\section*{Response of a two-electron double dot: the Kohn--Sham map of the Hubbard dimer}

\subsection*{Model and question}

A model double quantum dot in a semiconductor holds two electrons in a spin singlet, at zero temperature and without damping. Each dot has one orbital. With hopping energy $T>0$, on-site repulsion $U$ and gate-controlled site energies $v_1,v_2$, the Hamiltonian is the Hubbard dimer,
\begin{equation}
\hat H=-T\sum_\sigma\left(\hat c_{1\sigma}^\dagger\hat c_{2\sigma}+\hat c_{2\sigma}^\dagger\hat c_{1\sigma}\right)+U\sum_i\hat n_{i\uparrow}\hat n_{i\downarrow}+\sum_i v_i\hat n_i .
\end{equation}
Define the imbalance $\Delta n=n_1-n_2$ and the bias $\Delta v=v_1-v_2$, an energy. Choosing $v_1+v_2=0$ makes the last term $\Delta v\,\Delta\hat n/2$. The reference state has the assumed parameters $T=1$ meV, $U=3$ meV and $\Delta v=-0.5$ meV.

How do the imbalance and the Kohn--Sham (KS) bias that reproduces it respond when
\begin{itemize}
\item[(a)] the bias is doubled,
\item[(b)] $U$ is multiplied by 1.1,
\item[(c)] $T$ is multiplied by 1.1?
\end{itemize}
As change (d), a small modulation of the bias is sped up from the static limit to $\hbar\omega=1.5$ meV (363 GHz): what happens to the amplitude of the charge oscillation?

\subsection*{The ground-state KS map}

The KS system has two noninteracting electrons, the same hopping, and a bias $\Delta v_s$ chosen to give the same $\Delta n$. Both electrons occupy the orbital $(\sqrt{n_1/2},\sqrt{n_2/2})$, where $n_{1,2}=1\pm\Delta n/2$. Their kinetic energy is
\begin{equation}
T_s=-2T\sqrt{n_1n_2}=-T\sqrt{4-\Delta n^2}.
\end{equation}
Minimising $T_s+\Delta v_s\Delta n/2$ over $\Delta n$ gives, for $|\Delta n|<2$, the map
\begin{equation}
\Delta v_s(\Delta n)=-\frac{2T\,\Delta n}{\sqrt{4-\Delta n^2}}.
\label{eq:map}
\end{equation}
The mean repulsion in this state is the Hartree-exchange (Hx) energy, $E_{\mathrm{Hx}}=U(n_1^2+n_2^2)/4$. Its potential is
\begin{equation}
\Delta v_{\mathrm{Hx}}=2\frac{dE_{\mathrm{Hx}}}{d\Delta n}=\frac{U\Delta n}{2}.
\end{equation}
The Hx approximation finds the imbalance from
\begin{equation}
\Delta v_s(\Delta n)=\Delta v+U\Delta n/2 .
\label{eq:hx}
\end{equation}
Including correlation replaces the last term by $\Delta v_{\mathrm{Hxc}}(\Delta n)=\Delta v_s(\Delta n)-\Delta v(\Delta n)$, where $\Delta v(\Delta n)$ is the bias at which the interacting ground state has imbalance $\Delta n$.

\subsection*{The interacting ground state}

Take the singlet basis with both electrons on dot 1, one on each dot, and both on dot 2. Then $\Delta\hat n=\mathrm{diag}(2,0,-2)$ and
\begin{equation}
H=\begin{pmatrix}U+\Delta v&-\sqrt2\,T&0\\-\sqrt2\,T&0&-\sqrt2\,T\\0&-\sqrt2\,T&U-\Delta v\end{pmatrix}.
\label{eq:matrix}
\end{equation}
The energies solve
\begin{equation}
E\left[(U-E)^2-\Delta v^2\right]+4T^2(U-E)=0 .
\label{eq:cubic}
\end{equation}
For $\Delta v\ne0$ each eigenvector is proportional to $(a_+,1,a_-)$, with
\begin{equation}
a_\pm=\frac{\sqrt2\,T}{U\pm\Delta v-E},\qquad
\Delta n=\frac{2(a_+^2-a_-^2)}{1+a_+^2+a_-^2}.
\label{eq:dn}
\end{equation}
At zero bias the lowest root is
\begin{equation}
E_0=\frac{U-S}{2},\qquad S=\sqrt{U^2+16T^2}.
\end{equation}
Expanding Eq.~\eqref{eq:cubic} about this root gives the second-order shift $E_0\Delta v^2/[S(U-E_0)]$. The Hellmann--Feynman theorem, $\Delta n=2\,\partial E/\partial\Delta v$, together with $E_0(U-E_0)=-4T^2$, then yields to first order in the bias
\begin{equation}
\Delta n=-\frac{\Delta v}{K},\qquad K=\frac{S(U+S)^2}{64T^2}.
\label{eq:K}
\end{equation}
To the same order Eq.~\eqref{eq:map} reads $\Delta v_s=-T\Delta n$, so Eq.~\eqref{eq:hx} replaces the stiffness $K$ by $K_{\mathrm{Hx}}=T+U/2$.

\subsection*{Predictions by reasoning}

The sensitivity of the stiffness to the repulsion is
\begin{equation}
p=\frac{\partial\ln K}{\partial\ln U}=\frac{U^2}{S^2}+\frac{2U}{S}.
\end{equation}
Scaling $U$ and $T$ together scales $K$ by the same factor, so $\partial\ln K/\partial\ln T=1-p$. For small bias and small parameter changes, with $p$ held at its reference value,
\begin{equation}
|\Delta n|\propto|\Delta v|\,U^{-p}\,T^{p-1},\qquad
|\Delta v_s|\propto|\Delta v|\,(T/U)^p .
\label{eq:scale}
\end{equation}
The reference state has $p=1.56$. The Hx approximation has instead $p_{\mathrm{Hx}}=U/(2T+U)=0.600$.

\paragraph{(a) More bias.} The stiffness is unchanged, so $\Delta n$ and $\Delta v_s$ should both double.

\paragraph{(b) More repulsion.} The doubly occupied configurations carry the imbalance, and they now cost more energy. Since $p>0$, both magnitudes should fall, by about 14\%.

\paragraph{(c) More hopping.} Two effects compete. At $U=0$ the stiffness is $T$: hopping spreads the electrons evenly and opposes the bias. For $U\gg T$ it tends to $U^3/(16T^2)$: hopping admixes the doubly occupied configurations on which the bias acts. The exponent $p$ grows with $U/T$, and the effects balance at $p=1$, that is at
\begin{equation}
U/T=\sqrt{8(\sqrt2-1)}=1.82.
\end{equation}
The reference state lies above this ratio, so $\Delta n$ should rise by about 5.5\% and $|\Delta v_s|$ by about 16\%. Because $p_{\mathrm{Hx}}<1$, the Hx approximation predicts a fall of $\Delta n$.

\paragraph{(d) Faster modulation.} Off resonance, first-order perturbation theory gives the ratio of the imbalance amplitude to the bias amplitude as
\begin{equation}
\chi(\omega)=-\sum_{m=1}^{2}\frac{\Omega_m\,|\langle m|\Delta\hat n|g\rangle|^2}{\Omega_m^2-(\hbar\omega)^2},
\label{eq:chi}
\end{equation}
with ground state $g$ and excitation energies $\Omega_m$. Since $\chi(0)<0$, the imbalance is monotonic in the bias and the inverse $\Delta v(\Delta n)$ is unique. In the KS system one transition contributes, at the orbital spacing $\epsilon_s=\sqrt{4T^2+\Delta v_s^2}$. The slope of Eq.~\eqref{eq:map} fixes its weight:
\begin{equation}
\chi_s(\omega)=-\frac{8T^2}{\epsilon_s\left[\epsilon_s^2-(\hbar\omega)^2\right]}.
\end{equation}
The adiabatic approximation evaluates the ground-state $\Delta v_{\mathrm{Hxc}}$ at the instantaneous $\Delta n(t)$. A small change $\delta\Delta n$ then adds $f\,\delta\Delta n$ to the KS bias, so
\begin{equation}
\frac{1}{\chi_{\mathrm{ad}}(\omega)}=\frac{1}{\chi_s(\omega)}-f,\qquad
f=\frac{d\Delta v_{\mathrm{Hxc}}}{d\Delta n}=\frac{1}{\chi_s(0)}-\frac{1}{\chi(0)}.
\label{eq:ad}
\end{equation}
Adiabatic Hx uses $f=U/2$ and takes $\epsilon_s$ from the solution of Eq.~\eqref{eq:hx}.

For an estimate, set $\Delta v=0$. Then $\Delta\hat n$ turns the ground state into a multiple of $(1,0,-1)$, an eigenstate of energy $U$. Each of the three responses has a single pole, at
\begin{equation}
\Omega=\frac{U+S}{2},\qquad
\Omega_{\mathrm{ad}}=2\sqrt{TK}=\Omega\sqrt{\frac{S}{4T}},\qquad
\Omega_{\mathrm{Hx}}=2\sqrt{TK_{\mathrm{Hx}}},
\end{equation}
or 4, 4.47 and 3.16 meV. The amplitude is multiplied by $[1-(\hbar\omega/\Omega)^2]^{-1}$, with the respective pole inserted. As $\hbar\omega<\Omega_{\mathrm{Hx}}<\Omega<\Omega_{\mathrm{ad}}$, the amplitude should grow; adiabatic Hx should overestimate the growth and adiabatic Hxc should underestimate it.

\subsection*{Calculation at finite bias}

The lowest eigenvalue of Eq.~\eqref{eq:matrix} and Eq.~\eqref{eq:dn} give the model's reference imbalance, $\Delta n=0.101$. The map returns $\Delta v_s=-0.102$ meV. Hence $\Delta v_{\mathrm{Hxc}}=0.398$ meV, of which 0.152 meV is Hartree-exchange and 0.246 meV is correlation. Solving Eq.~\eqref{eq:hx} instead gives $\Delta n=0.200$.

Repeating these steps gives the following percentage changes in magnitude. ``Estimate'' means Eq.~\eqref{eq:scale}, and ``full'' means diagonalisation followed by the map.

\begin{center}
\begin{tabular}{lccccc}
\hline
 & \multicolumn{3}{c}{$\Delta n$} & \multicolumn{2}{c}{$|\Delta v_s|$}\\
Change & estimate & full & Hx & estimate & full\\
\hline
(a) bias & $+100.0$ & $+108.1$ & $+98.8$ & $+100.0$ & $+109.0$\\
(b) repulsion & $-13.8$ & $-14.3$ & $-5.6$ & $-13.8$ & $-14.3$\\
(c) hopping & $+5.5$ & $+4.6$ & $-3.8$ & $+16.0$ & $+15.1$\\
\hline
\end{tabular}
\end{center}

Every estimated sign holds, and in (b) and (c) the estimates lie within two percentage points of the full values. The excess over doubling in (a) is the nonlinearity that Eq.~\eqref{eq:K} omits. In (c) the Hx approximation has the wrong sign, so the rise of the imbalance is a correlation effect.

The full imbalance is compared in the figure with the first-order result $-\Delta v/K$ and with the Hx approximation as the hopping varies, at fixed $U=3$ meV and $\Delta v=-0.5$ meV. The full curve stays close to the first-order one, rising through the reference state to a maximum near $T=1.65$ meV, where $p=1$, and falling beyond it. The Hx imbalance falls throughout and approaches the full result only at large hopping.

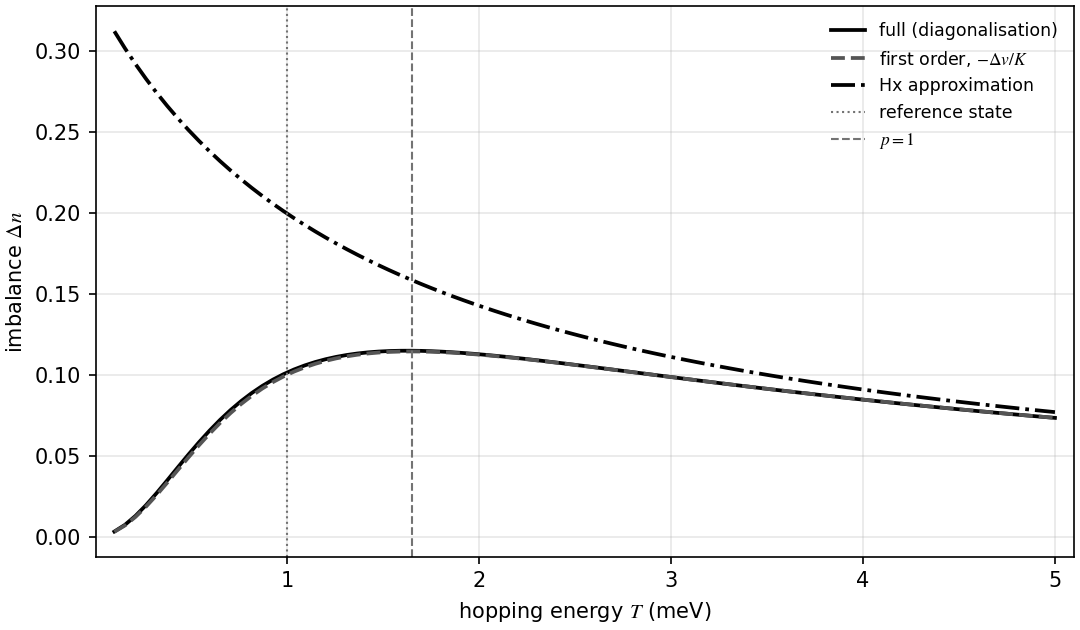

For (d), Eqs.~\eqref{eq:chi} and \eqref{eq:ad} at the reference bias give the percentage growth of the amplitude over each method's own static value.

\begin{center}
\begin{tabular}{lcc}
\hline
Method & zero-bias estimate & reference bias\\
\hline
Full response & $+16.4$ & $+17.4$\\
Adiabatic Hxc & $+12.7$ & $+13.3$\\
Adiabatic Hx & $+29.0$ & $+29.0$\\
\hline
\end{tabular}
\end{center}

The predicted ordering holds. The kernel that would reproduce the full response is $f(\omega)=1/\chi_s(\omega)-1/\chi(\omega)$, which at zero bias equals
\begin{equation}
f(\omega)=K-T-\frac{S-4T}{16T^2}\,(\hbar\omega)^2 .
\end{equation}
The ground-state map supplies the constant part, $K-T=4$ meV. The remaining term, $-0.141$ meV at the chosen frequency, is memory: it makes the potential depend on how $\Delta n$ varies in time, and its omission causes the shortfall of the adiabatic Hxc estimate.